# Plane waves of the free Klein–Gordon equation: margin comments

**At the equation: premises and conventions.** We work in one inertial frame of flat spacetime, with no potentials. The field $\phi(\mathbf r,t)$ is a complex scalar, the mass satisfies $m>0$, and $\mu=mc/\hbar$ is an inverse length. The field obeys

$$\left(\frac{1}{c^2}\partial_t^2-\nabla^2+\mu^2\right)\phi=0. \tag{1}$$

A plane wave is written $\phi=A\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$ with $A\neq0$ and real $\mathbf k$. In this convention "positive frequency" means $\omega>0$. The momentum is $\mathbf p=\hbar\mathbf k$, the eigenvalue of $-i\hbar\nabla$, and $k$ and $p$ denote magnitudes. The letter $E$ is reserved for the positive root

$$E=\sqrt{p^2c^2+m^2c^4}=\hbar\Omega,\qquad \Omega(k)=c\sqrt{k^2+\mu^2}. \tag{2}$$

**At "insert a plane wave".** Acting on the plane wave, $\partial_t$ gives a factor $-i\omega$ and $\nabla$ gives a factor $i\mathbf k$. Equation (1) becomes

$$\left(-\frac{\omega^2}{c^2}+k^2+\mu^2\right)\phi=0.$$

The exponential vanishes nowhere, so the bracket must vanish:

$$\omega^2=c^2k^2+c^2\mu^2. \tag{3}$$

The right side is positive for real $\mathbf k$. Both roots are therefore real, and neither wave grows or decays in time:

$$\boxed{\hbar\omega=\pm E=\pm\sqrt{p^2c^2+m^2c^4}.} \tag{4}$$

The two signs define the positive and the negative branch.

**At "both signs must be kept".** Equation (1) is of second order in time, so $\phi$ and $\partial_t\phi$ can be prescribed independently at $t=0$. Take both to be smooth and, with all their derivatives, rapidly decreasing at large distance. Write

$$\phi(\mathbf r,t)=\int\frac{d^3k}{(2\pi)^{3/2}}\,\tilde\phi(\mathbf k,t)\,e^{i\mathbf k\cdot\mathbf r}.$$

Each Fourier component then obeys the oscillator equation $\partial_t^2\tilde\phi=-\Omega^2\tilde\phi$. Since $\Omega\ge c\mu>0$, its two exponential solutions are independent, and the general solution is

$$\tilde\phi=a_+(\mathbf k)\,e^{-i\Omega t}+a_-(\mathbf k)\,e^{i\Omega t}. \tag{5}$$

Let $f_0$ and $f_1$ be the transforms of the initial field and of its initial time derivative. Then $f_0=a_++a_-$ and $f_1=-i\Omega(a_+-a_-)$, which give

$$a_\pm=\frac12\left(f_0\pm\frac{if_1}{\Omega}\right).$$

The two branches together thus reproduce any such initial data. Dropping the negative branch would impose the constraint $f_1=-i\Omega f_0$. For a real field, $\tilde\phi(\mathbf k,t)=\tilde\phi(-\mathbf k,t)^*$, and comparison of the exponentials in (5) gives $a_-(\mathbf k)=a_+(-\mathbf k)^*$. A nonzero real field therefore contains both branches.

**At "a gap of $2mc^2$".** At a given momentum the two values of $\hbar\omega$ differ by $2E$. By (2), $E$ increases with $p$ from the value $mc^2$ and has no upper bound. The positive branch covers $\hbar\omega\ge mc^2$, and the negative branch covers $\hbar\omega\le-mc^2$. The gap is their smallest separation, reached at $p=0$:

$$\boxed{\Delta=2mc^2.} \tag{6}$$

For a real frequency inside the gap, (3) would require $k^2<0$. Substitution shows that $\exp(-\kappa z-i\omega t)$ then solves (1), with $\kappa=\sqrt{\mu^2-\omega^2/c^2}$. This solution decays into the half-space $z>0$ and is unbounded on the whole line, so it is not a plane wave as defined above.

**At "negative energy".** Two conservation laws show what the sign of $\omega$ controls. For the first, multiply (1) by $\phi^*$ and subtract the complex conjugate. The mass terms cancel, leaving $\partial_t\rho+\nabla\cdot\mathbf j=0$ with

$$\rho=\frac{i}{c^2}\left(\phi^*\partial_t\phi-\phi\,\partial_t\phi^*\right),\qquad \mathbf j=-i\left(\phi^*\nabla\phi-\phi\nabla\phi^*\right).$$

For the second, multiply (1) by $\partial_t\phi^*$ and add the complex conjugate. The product rule

$$\partial_t\phi^*\,\nabla^2\phi=\nabla\cdot(\partial_t\phi^*\,\nabla\phi)-\nabla\partial_t\phi^*\cdot\nabla\phi$$

turns the result into $\partial_tu+\nabla\cdot\mathbf S=0$ with

$$u=\frac{|\partial_t\phi|^2}{c^2}+|\nabla\phi|^2+\mu^2|\phi|^2,\qquad \mathbf S=-2\,\mathrm{Re}\left(\partial_t\phi^*\,\nabla\phi\right). \tag{7}$$

We normalise $\phi$ so that $u$ is the energy density of the field and $\mathbf S$ its energy flux. For a plane wave, with (3) used to simplify $u$,

$$\rho=\frac{2\omega}{c^2}|A|^2,\qquad u=\frac{2\omega^2}{c^2}|A|^2,\qquad \mathbf S=2\omega\mathbf k\,|A|^2. \tag{8}$$

The density $\rho$ takes the sign of $\omega$, so it cannot be a probability density on the set of all solutions. The field energy density is positive on both branches.

**At "phase velocity".** Let $k>0$, and let $z$ be the coordinate along $\mathbf k$. A surface of constant phase satisfies $kz-\omega t=\text{const}$, so it moves with $dz/dt=\omega/k$. On the positive branch,

$$v_{\rm ph}=\frac{\Omega}{k}=\frac Ep=c\sqrt{1+\frac{m^2c^2}{p^2}}>c. \tag{9}$$

At $k=0$ the phase is the same at every point, and no phase velocity is defined.

**At "group velocity".** The derivative of the frequency becomes a velocity once a position is assigned to a wave packet. Take a nonzero positive-branch packet, $\tilde\phi=a_+e^{-i\Omega t}$, and define its centre with the weight $|\phi|^2$:

$$\mathbf X(t)=\frac1N\int \mathbf r\,|\phi|^2\,d^3r,\qquad N=\int|\phi|^2\,d^3r.$$

By Parseval's theorem $N=\int|a_+|^2d^3k$, which is constant in time. Multiplication by $\mathbf r$ becomes $i\nabla_{\mathbf k}$ under the Fourier transform, and

$$i\nabla_{\mathbf k}\left(a_+e^{-i\Omega t}\right)=\left(i\nabla_{\mathbf k}a_++t\,a_+\nabla_{\mathbf k}\Omega\right)e^{-i\Omega t}.$$

A second use of Parseval's theorem gives

$$\mathbf X(t)=\mathbf X(0)+\frac tN\int|a_+|^2\,\nabla_{\mathbf k}\Omega\;d^3k.$$

The centre moves uniformly, with the weighted mean of $\nabla_{\mathbf k}\Omega$ as its velocity. From (2), $\nabla_{\mathbf k}\Omega=c^2\mathbf k/\Omega$, which is continuous and bounded. As the weight $|a_+|^2/N$ is concentrated at one wave vector, the mean therefore tends to the value of the gradient there. This value is the group velocity. It points along $\mathbf k$ and has the magnitude

$$v_{\rm g}=\frac{c^2k}{\Omega}=\frac{pc^2}{E}=\frac{c}{\sqrt{1+m^2c^2/p^2}}<c. \tag{10}$$

Equation (8) gives $\mathbf S/u=c^2\mathbf k/\omega$, so a plane wave transports its energy at this same velocity.

**At "the product is $c^2$".** Multiplying (9) by (10) cancels both $E$ and $p$:

$$\boxed{v_{\rm g}\,v_{\rm ph}=\frac{pc^2}{E}\cdot\frac Ep=c^2,\qquad v_{\rm g}<c<v_{\rm ph}.} \tag{11}$$

This holds on the positive branch of the free equation for $m>0$ and $p>0$. On the negative branch the velocity components along $\mathbf k$ are $\omega/k=-E/p$ and $d\omega/dk=-pc^2/E$. Crests and packet both move against $\mathbf k$, and the product is again $c^2$.

The mass drops out because

$$\frac{\omega}{k}\,\frac{d\omega}{dk}=\frac{d(\omega^2)}{d(k^2)},$$

and in (3) the mass enters $\omega^2$ as an additive constant. Conversely, if the product equals $c^2$ on an interval of $k$, integration gives $\omega^2=c^2k^2+\text{const}$ on that interval.

**At "the energy includes the rest energy".** The product depends on the zero of frequency. For a positive-branch wave, the redefined field $\phi\exp(imc^2t/\hbar)$ has the frequency $(E-mc^2)/\hbar$. A constant shift leaves the group velocity unchanged, while the phase velocity becomes $(E-mc^2)/p$. The product for the redefined field is $c^2(1-mc^2/E)$. Equation (11) thus refers to the phase of $\phi$ itself.

**At "the phase velocity carries no signal".** The inequality $(|\partial_t\phi|/c-|\nabla\phi|)^2\ge0$, applied to (7), gives

$$|\mathbf S|\le2|\partial_t\phi|\,|\nabla\phi|\le cu.$$

Let $U(t)$ be the integral of $u$ over a ball with a fixed centre and the shrinking radius $R-ct$, for $0\le t<R/c$. With $\boldsymbol\nu$ the outward unit normal, the conservation law and the motion of the boundary give

$$\frac{dU}{dt}=-\oint\left(\mathbf S\cdot\boldsymbol\nu+cu\right)d\sigma\le0.$$

Apply this to the difference of two smooth solutions whose initial data agree within the radius $R$. The difference solves (1) by linearity and has $U(0)=0$. Since $U$ is non-negative and cannot increase, it stays zero. Because $u\ge\mu^2|\phi|^2$, the two solutions agree throughout the shrinking ball. A change of the initial data outside the ball therefore advances into it no faster than $c$, although $v_{\rm ph}>c$.

**At the illustration: light above the plasma edge of a metal.** Take a model wiring metal made of free electrons, of uniform density $n$, mass $m_e$ and charge $-q_e$, on a fixed neutralising background. The model has no collisions, no electron pressure, no bound polarisation and no static magnetic field. We use SI units and work to first order in the wave's electric field $\mathbf F$. The field is transverse, $\nabla\cdot\mathbf F=0$, so by Gauss's law the density stays uniform.

The electron velocity $\mathbf w$ obeys $m_e\partial_t\mathbf w=-q_e\mathbf F$. The current density $\mathbf J=-nq_e\mathbf w$ therefore satisfies

$$\partial_t\mathbf J=\varepsilon_0\omega_p^2\,\mathbf F,\qquad \omega_p^2=\frac{nq_e^2}{\varepsilon_0m_e}.$$

Taking the curl of Faraday's law and inserting the Ampère–Maxwell law gives

$$\nabla\times(\nabla\times\mathbf F)=-\frac{1}{\varepsilon_0c^2}\,\partial_t\mathbf J-\frac1{c^2}\,\partial_t^2\mathbf F.$$

For a transverse field the left side equals $-\nabla^2\mathbf F$, and so

$$\left(\frac1{c^2}\partial_t^2-\nabla^2+\frac{\omega_p^2}{c^2}\right)\mathbf F=0.$$

Each Cartesian component obeys (1) with the mass parameter $m=\hbar\omega_p/c^2$. The plasma edge $\omega=\omega_p$ is the bottom of the positive branch. Since $\mathbf F$ is real, its negative-branch part is the complex conjugate of its positive-branch part.

Assume the density $n$ = 10²³ cm⁻³, and take light of photon energy $E$ = 15 eV. The values below are those of this model.

| Quantity | Formula | Value |
|---|---|---|
| Plasma edge | $mc^2=\hbar\omega_p$ | 11.7 eV |
| Mass ratio | $m/m_e$ | 2.30 × 10⁻⁵ |
| Gap between the branches | $2\hbar\omega_p$ | 23.5 eV |
| Momentum times $c$ | $pc=\sqrt{E^2-(\hbar\omega_p)^2}$ | 9.33 eV |
| Wavelength in the metal | $2\pi\hbar/p$ | 133 nm |
| Group velocity over $c$ | $pc/E$ | 0.622 |
| Phase velocity over $c$ | $E/(pc)$ | 1.61 |

Over a distance of 1000 nm inside the model metal, a crest takes 2.08 fs and the centre of a spectrally narrow packet takes 5.36 fs. Light in vacuum covers the same distance in 3.34 fs, which by (11) is the geometric mean of these two times. The velocities are $v_{\rm g}$ = 1.87 × 10⁸ m/s and $v_{\rm ph}$ = 4.82 × 10⁸ m/s, and their product is 8.99 × 10¹⁶ m²/s², equal to $c^2$.

The plot below shows both velocities against the photon energy $E$ at the fixed density $n$ = 10²³ cm⁻³, starting just above the plasma edge at 11.7 eV. On the logarithmic axis the two curves are mirror images about the line of light in vacuum, because $v_{\rm g}v_{\rm ph}=c^2$ at every energy. Towards the edge $v_{\rm g}$ falls to zero and $v_{\rm ph}$ grows without bound, while far above it both approach $c$.

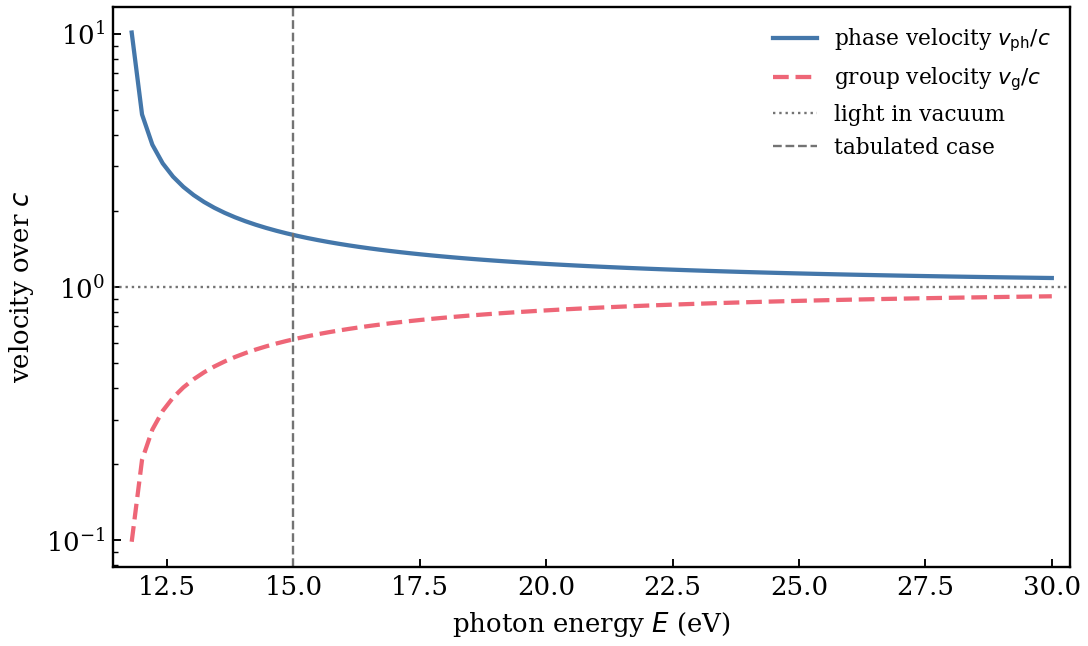

